\section*{From one nucleus per layer to many: growth of a silicide front in a nanowire}

\paragraph{The premises.}
A silicide advances along a silicon wire by adding layers at a front that spans the wire. The model of this front rests on four premises.
\begin{enumerate}
\item The cross-section is a disc of radius $R$. The front is flat at time $t=0$, and each completed layer moves it a distance $h$ along the axis.
\item Nuclei appear as a Poisson process with rate $J$ per unit area and time. The rate is the same at every point of the disc, up to the rim, and on terraces of every level. A nucleus is a point and does not dissolve.
\item Each nucleus starts an island one layer high, bounded by a step that moves outward at speed $u$ in all lateral directions. Islands of the same level merge where they meet, and steps vanish at the rim.
\item The temperature and the supply of metal are held so that $J$ and $u$ are constant in time and independent of $R$.
\end{enumerate}
The total nucleation rate on the front is then
\begin{equation}
\lambda=\pi R^2J .
\label{eq:lambda}
\end{equation}
Angle brackets denote averages over the Poisson process. A nucleation at lateral position $\mathbf x_i$ and time $t_i$ is called an event, and $H(\mathbf x,t)$ is the number of layers added at $\mathbf x$ before time $t$.

\paragraph{Which nuclei add to the height.}
The disc is convex, so a step can travel along the straight line between any two of its points. The island started at $(\mathbf x',t')$ has therefore reached $\mathbf x$ at a later time $t$ if
\begin{equation}
|\mathbf x-\mathbf x'|\le u\,(t-t') .
\label{eq:precede}
\end{equation}
When this holds we say that $(\mathbf x',t')$ precedes $(\mathbf x,t)$. By the triangle inequality the relation is transitive. An island born on top of another thus stays inside the one that carries it, and no overhang forms.

The level of a new island is one more than the highest level among the events that precede its birth, or one if there are none. Call a sequence of events a chain if each precedes the next. Induction over the events in order of time shows that the level of an island is the length of the longest chain ending in its birth. The height at a point is the highest level that has reached it, so
\begin{equation}
H(\mathbf x,t)=\text{length of the longest chain of events preceding }(\mathbf x,t).
\label{eq:chain}
\end{equation}
Two events of which neither precedes the other cannot belong to one chain, so together they add at most one to the length of any chain.

\paragraph{Why the front has a single velocity.}
Let $M(t)$ be the length of the longest chain anywhere in the disc before time $t$. Cutting a chain at an intermediate time leaves two chains, one in each interval. The Poisson process is stationary, so
\begin{equation}
\langle M(t+t')\rangle\le\langle M(t)\rangle+\langle M(t')\rangle .
\end{equation}
By Fekete's lemma for subadditive functions, $\langle M(t)\rangle/t$ has a limit as $t\to\infty$. No two points of the disc are more than $2R$ apart, so every event earlier than $t-2R/u$ precedes $(\mathbf x,t)$, whatever $\mathbf x$ is. Hence
\begin{equation}
M(t-2R/u)\le H(\mathbf x,t)\le M(t).
\end{equation}
The fixed delay $2R/u$ drops out after division by $t$, and the growth velocity
\begin{equation}
v=h\lim_{t\to\infty}\frac{\langle H(\mathbf x,t)\rangle}{t}
\label{eq:vdef}
\end{equation}
exists and is the same at every point of the front.

\paragraph{Where the cube roots come from.}
The layer height does not occur in Eq.~\eqref{eq:chain}. It enters $v$ as the prefactor in Eq.~\eqref{eq:vdef} and forms no dimensionless ratio with a lateral length. Choose a lateral unit $\ell$ and a time unit $\tau$ in which the step speed and the nucleation rate both equal one, that is, $u\tau/\ell=1$ and $J\ell^2\tau=1$. The solution is
\begin{equation}
\ell=\left(\frac uJ\right)^{1/3},\qquad \tau=(Ju^2)^{-1/3}.
\label{eq:units}
\end{equation}
In these units one parameter is left, the reduced radius $\rho=R/\ell$. Therefore
\begin{equation}
v=\frac h\tau\,f(\rho),\qquad \lambda\tau=\pi\rho^2,\qquad \lambda\,\frac{2R}{u}=2\pi\rho^3 ,
\label{eq:scaling}
\end{equation}
with a dimensionless function $f$. The last relation gives $\rho$ its meaning: $2\pi\rho^3$ is the mean number of nuclei that appear while a step crosses one diameter. To obtain the two growth laws we must show that $f$ approaches $\pi\rho^2$ at small $\rho$ and a finite, nonzero constant at large $\rho$. Both follow from bounds on the longest chain.

\paragraph{First upper bound: a layer needs a nucleus.}
A chain cannot be longer than the total number of events, whose mean is $\lambda t$. Thus
\begin{equation}
v\le\lambda h=\pi R^2Jh .
\label{eq:up1}
\end{equation}

\paragraph{Second upper bound: long chains are rare.}
If $H(\mathbf x,t)\ge n$, at least one chain of $n$ events precedes $(\mathbf x,t)$. The probability of this is at most the mean number of such chains. For a Poisson process that mean is $J^n$ times the volume of the allowed positions and times (the multivariate Mecke formula).

Follow a chain backward from $(\mathbf x,t)$ and call the successive delays $s_1,\dots,s_n$. By Eq.~\eqref{eq:precede}, the $i$th event lies within a distance $us_i$ of the point before it in this order, in an area of at most $\pi u^2s_i^2$. The delays add up to no more than $t$, so
\begin{equation}
P(H\ge n)\le(\pi Ju^2)^n\int_{s_1+\dots+s_n\le t}\prod_{i=1}^n s_i^2\,ds_i
=\frac{(2\pi)^n\,(t/\tau)^{3n}}{(3n)!}.
\label{eq:count}
\end{equation}
To evaluate the integral, note that it is the convolution of $n$ factors $s^2$ with the constant $1$. Its Laplace transform in the variable $p$ is $(2/p^3)^n/p$, whose inverse is $2^nt^{3n}/(3n)!$.

One term of the exponential series gives $e^{3n}\ge(3n)^{3n}/(3n)!$. Using this to remove the factorial, we find
\begin{equation}
P(H\ge n)\le\left(\frac{c_+t}{n\tau}\right)^{3n},\qquad
c_+=\frac e3\,(2\pi)^{1/3}=1.672.
\label{eq:cplus}
\end{equation}
Now write $\langle H\rangle=\sum_{n\ge1}P(H\ge n)$ and fix any $\delta>0$. The terms with $n\le(1+\delta)c_+t/\tau$ are each at most one. The remaining terms are smaller than $(1+\delta)^{-3n}$, and their sum is bounded independently of $t$. Dividing by $t$, letting $t\to\infty$ and then $\delta\to0$ gives
\begin{equation}
v\le c_+\,\frac h\tau
\label{eq:up2}
\end{equation}
for every radius. The velocity therefore cannot go on rising as $R^2$.

\paragraph{A lower bound: build one chain.}
Any particular chain is at most as long as the longest. Start at $(\mathbf x,t)$, search backward in time for the most recent event that precedes it, move to that event, and repeat. For this search, let the Poisson process extend to negative times and count the events found at positive times. Each search examines times later than the event it finds, so the events at earlier times are still an independent Poisson process.

Let $a(\mathbf x,s)$ be the area of the part of the disc within a distance $us$ of $\mathbf x$. The delay $S$ of one search exceeds $s$ if the region searched up to that delay contains no event. The Poisson law gives
\begin{equation}
P(S>s)=\exp\left[-J\int_0^s a(\mathbf x,s')\,ds'\right].
\label{eq:void}
\end{equation}

\paragraph{What the rim can cost.}
The area $a$ depends on position, and we need a bound that holds at the rim too. For $us\le2R$, shrink the disc about the point $\mathbf x$ by the factor $us/2R$. By convexity the image lies inside the disc. None of its points is farther than $us$ from $\mathbf x$, and its area is $\pi(us/2)^2$. For $us\ge2R$ the whole disc is within reach. In both cases
\begin{equation}
a(\mathbf x,s)\ge\pi\,[\min(us/2,\,R)]^2 .
\end{equation}
Integration gives $P(S>s)\le e^{-\Lambda(s)}$ at every starting point, where
\begin{equation}
\Lambda(s)=
\begin{cases}
\dfrac{\pi}{12}\left(\dfrac s\tau\right)^3, & s\le 2R/u,\\[2ex]
\lambda\left(s-\dfrac{4R}{3u}\right), & s\ge 2R/u .
\end{cases}
\label{eq:Lambda}
\end{equation}
The successive delays are thus stochastically no longer than independent delays with survival probability $e^{-\Lambda(s)}$. The mean of such a delay is
\begin{equation}
T=\int_0^\infty e^{-\Lambda(s)}\,ds
=\tau\int_0^{2\rho}e^{-\pi\sigma^3/12}\,d\sigma+\frac{e^{-2\pi\rho^3/3}}{\lambda},
\label{eq:T}
\end{equation}
with $\sigma=s/\tau$. By the elementary renewal theorem, the mean number of these independent delays that fit into a time $t$, divided by $t$, tends to $1/T$. Each delay adds one event to the chain, so $v\ge h/T$.

\paragraph{Two simple bounds on that delay.}
The first follows from the identity
\begin{equation}
\frac{\pi\sigma^3}{12}-\pi\rho^2\left(\sigma-\frac{4\rho}{3}\right)
=\frac{\pi}{12}\,(\sigma-2\rho)^2(\sigma+4\rho)\ge0 .
\end{equation}
It shows that $\Lambda(s)\ge\lambda(s-4R/3u)$ for all $s\ge0$. Bound $e^{-\Lambda}$ by one up to $s=4R/3u$ and by the exponential of this straight line beyond. The result is $T\le4R/3u+1/\lambda$.

For the second, extend the last integral in Eq.~\eqref{eq:T} to infinity and replace the exponential in the second term by one. The substitution $y=k\sigma^3$ gives, for any $k>0$,
\begin{equation}
\int_0^\infty e^{-k\sigma^3}d\sigma=\Gamma(4/3)\,k^{-1/3}.
\label{eq:gamma}
\end{equation}
Hence $T\le b\tau+1/\lambda$, with $b=\Gamma(4/3)(12/\pi)^{1/3}=1.396$. Together with Eqs.~\eqref{eq:up1} and \eqref{eq:up2}, these bounds enclose the mean time per layer at every radius:
\begin{equation}
\max\left(\frac1\lambda,\ \frac{\tau}{c_+}\right)\le\frac hv\le
\frac1\lambda+\min\left(\frac{4R}{3u},\ b\tau\right).
\label{eq:bracket}
\end{equation}

\paragraph{The thin wire.}
Take the first entry on each side of Eq.~\eqref{eq:bracket} and use $\lambda R/u=\pi\rho^3$. Then
\begin{equation}
\frac{\pi R^2Jh}{1+\tfrac43\pi\rho^3}\le v\le\pi R^2Jh .
\label{eq:thinbounds}
\end{equation}
The two sides meet as $\rho\to0$, which proves the single-nucleus law
\begin{equation}
v\simeq\pi R^2Jh\qquad(R\ll\ell),
\label{eq:thin}
\end{equation}
with a fractional shortfall of at most $\tfrac43\pi\rho^3$. The step speed has dropped out because the time per layer tends to the mean wait $1/\lambda$ for a nucleus.

\paragraph{Why a wide wire forgets its radius.}
Place a narrow disc inside a wider one and let them share the events in their common area. Every chain of the narrow disc is a chain of the wide one, so $f(\rho)$ is nondecreasing. By Eq.~\eqref{eq:up2} it is bounded above, and it therefore has a limit $f_\infty\le c_+$. Equation~\eqref{eq:bracket} gives $f_\infty\ge1/b>0$. This proves the many-nucleus law
\begin{equation}
v\simeq f_\infty\,h\,(Ju^2)^{1/3}\qquad(R\gg\ell).
\label{eq:wide}
\end{equation}

\paragraph{What the covering time of one layer says about the constant.}
On an unbounded front $a=\pi u^2s^2$, and Eqs.~\eqref{eq:void} and \eqref{eq:gamma} give
\begin{equation}
P(S>s)=e^{-\pi s^3/3\tau^3},\qquad
\langle S\rangle=\Gamma(4/3)\left(\frac3\pi\right)^{1/3}\tau .
\label{eq:avrami}
\end{equation}
The same probability is the fraction of an initially flat front that the first layer has not covered at time $s$, which is the Kolmogorov--Avrami law for this model. The rate $1/\langle S\rangle$ belongs to one particular chain, so it yields a lower bound on the velocity.

To carry this bound over to a wire, keep the chain away from the rim. Start at the centre and make $m$ searches, arriving at a position $\mathbf X$. Then go back a further time $|\mathbf X|/u$ and restart at the centre, which at that time precedes the last event found. These blocks are independent and identically distributed, and each supplies $m$ events. By the renewal theorem, $h/v$ is at most the mean duration of a block divided by $m$.

At fixed $m$, the probability that a block meets the rim vanishes as $R\to\infty$. A block lasts at most twice the sum of its delays, and their tails are bounded by $e^{-\Lambda}$, which does not increase with $R$. The mean duration therefore tends to its value on the unbounded front, $m\langle S\rangle+\langle|\mathbf X|\rangle/u$. There $\mathbf X$ is a sum of $m$ independent isotropic displacements, each no longer than $u$ times its delay. The cross terms in $\langle|\mathbf X|^2\rangle$ vanish, so $\langle|\mathbf X|\rangle\le u\sqrt{m\langle S^2\rangle}$ and
\begin{equation}
\frac{\tau}{f_\infty}\le\langle S\rangle+\sqrt{\frac{\langle S^2\rangle}{m}} .
\end{equation}
The second moment of the distribution in Eq.~\eqref{eq:avrami} is finite. Letting $m\to\infty$ leaves
\begin{equation}
c_-\le f_\infty\le c_+,\qquad
c_-=\frac{(\pi/3)^{1/3}}{\Gamma(4/3)}=1.137.
\label{eq:finf}
\end{equation}

\paragraph{Where the crossover lies.}
The laws \eqref{eq:thin} and \eqref{eq:wide} intersect where $\pi\rho^2=f_\infty$, at the radius
\begin{equation}
R_\times=\sqrt{\frac{f_\infty}{\pi}}\left(\frac uJ\right)^{1/3}.
\label{eq:cross}
\end{equation}
By Eq.~\eqref{eq:finf} the numerical factor lies between 0.602 and 0.730. The layer height cancels.

The number of nuclei per layer changes on the same scale. Nuclei appear at the rate $\lambda$ and layers at the rate $v/h$, so this number is on average $\nu=\lambda h/v=\pi\rho^2/f(\rho)$. Equation~\eqref{eq:bracket} gives
\begin{equation}
\max\left(1,\ \frac{\pi\rho^2}{c_+}\right)\le\nu\le1+\tfrac43\pi\rho^3 .
\label{eq:nu}
\end{equation}
Thus $\nu<2$ for $\rho<\rho_1=(3/4\pi)^{1/3}=0.620$, and $\nu>2$ for $\rho>\rho_2=(2c_+/\pi)^{1/2}=1.03$. In the wide limit $\nu\simeq\pi R^2/(f_\infty\ell^2)$. Each nucleus then supplies on average an area $f_\infty\ell^2$ of its layer, and $R_\times$ is the radius at which the cross-section equals this area.

\paragraph{Numerical illustration.}
Consider a model of a NiSi$_2$ front advancing on Si(111) in a wire of radius $R=10$~nm. Assume a layer height $h=0.3$~nm, a step speed $u=1000$~nm/s and a nucleation rate $J=0.001$~nm$^{-2}$\,s$^{-1}$. These three values are assumed parameters, and the results below are those of the model.

Equation~\eqref{eq:units} gives $\ell=100$~nm and $\tau=0.100$~s, so $\rho=0.100$. The mean wait for a nucleus is $1/\lambda=3.18$~s, while a step crosses the diameter in $2R/u=0.0200$~s. By Eq.~\eqref{eq:nu} a layer uses on average between 1 and 1.0042 nuclei, which places the wire in the single-nucleus regime. Equation~\eqref{eq:thinbounds} confines its velocity to
\begin{equation}
0.09385\ \text{nm/s}\le v\le 0.09425\ \text{nm/s},
\end{equation}
so $v$ falls short of $\pi R^2Jh$ by at most 0.42\,\%.

With the same $J$, $u$ and $h$, a very wide wire grows at a velocity between 3.41 and 5.02~nm/s, faster by a factor between 36.2 and 53.4. The two growth laws intersect at a radius $R_\times$ between 60.2 and 73.0~nm, and the mean number of nuclei per layer passes two at a radius between 62.0 and 103~nm.

The smaller of the upper bounds \eqref{eq:up1} and \eqref{eq:up2} is compared in the figure with the lower bound $h/T$ from Eq.~\eqref{eq:T}, as functions of the radius at the same $J$, $u$ and $h$. For $R\ll\ell$ the two curves merge into the single-nucleus law $v\simeq\pi R^2Jh$, while for $R\gg\ell$ they level off at 5.02 and 2.15~nm/s, with the true velocity between them. The horizontal line at $c_-h/\tau=3.41$~nm/s is the sharper lower bound of Eq.~\eqref{eq:finf}, which applies in the limit $R\to\infty$.

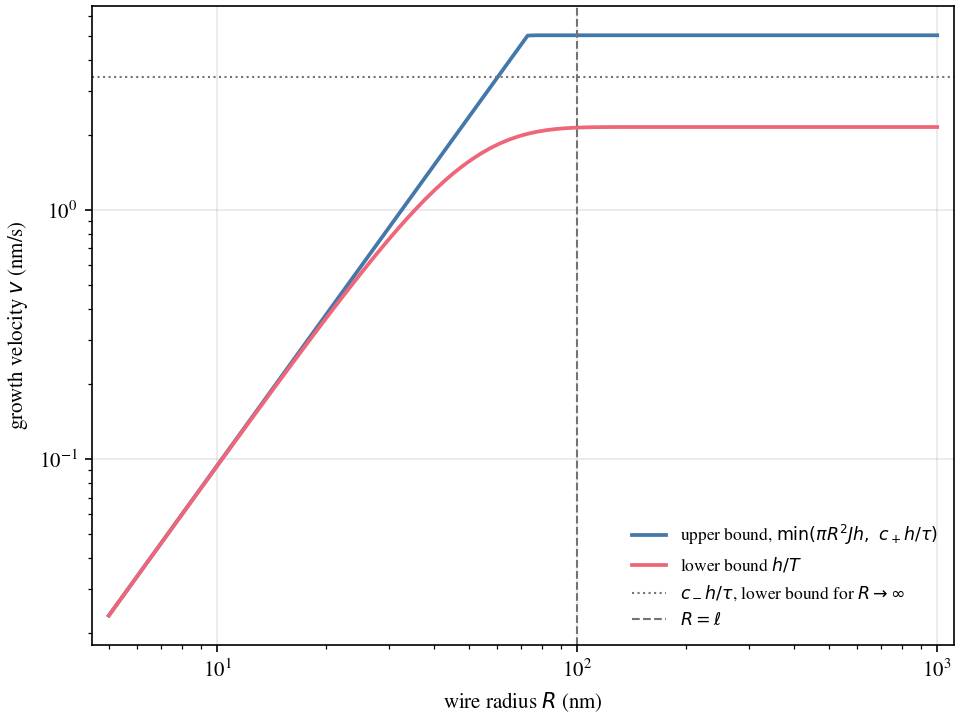

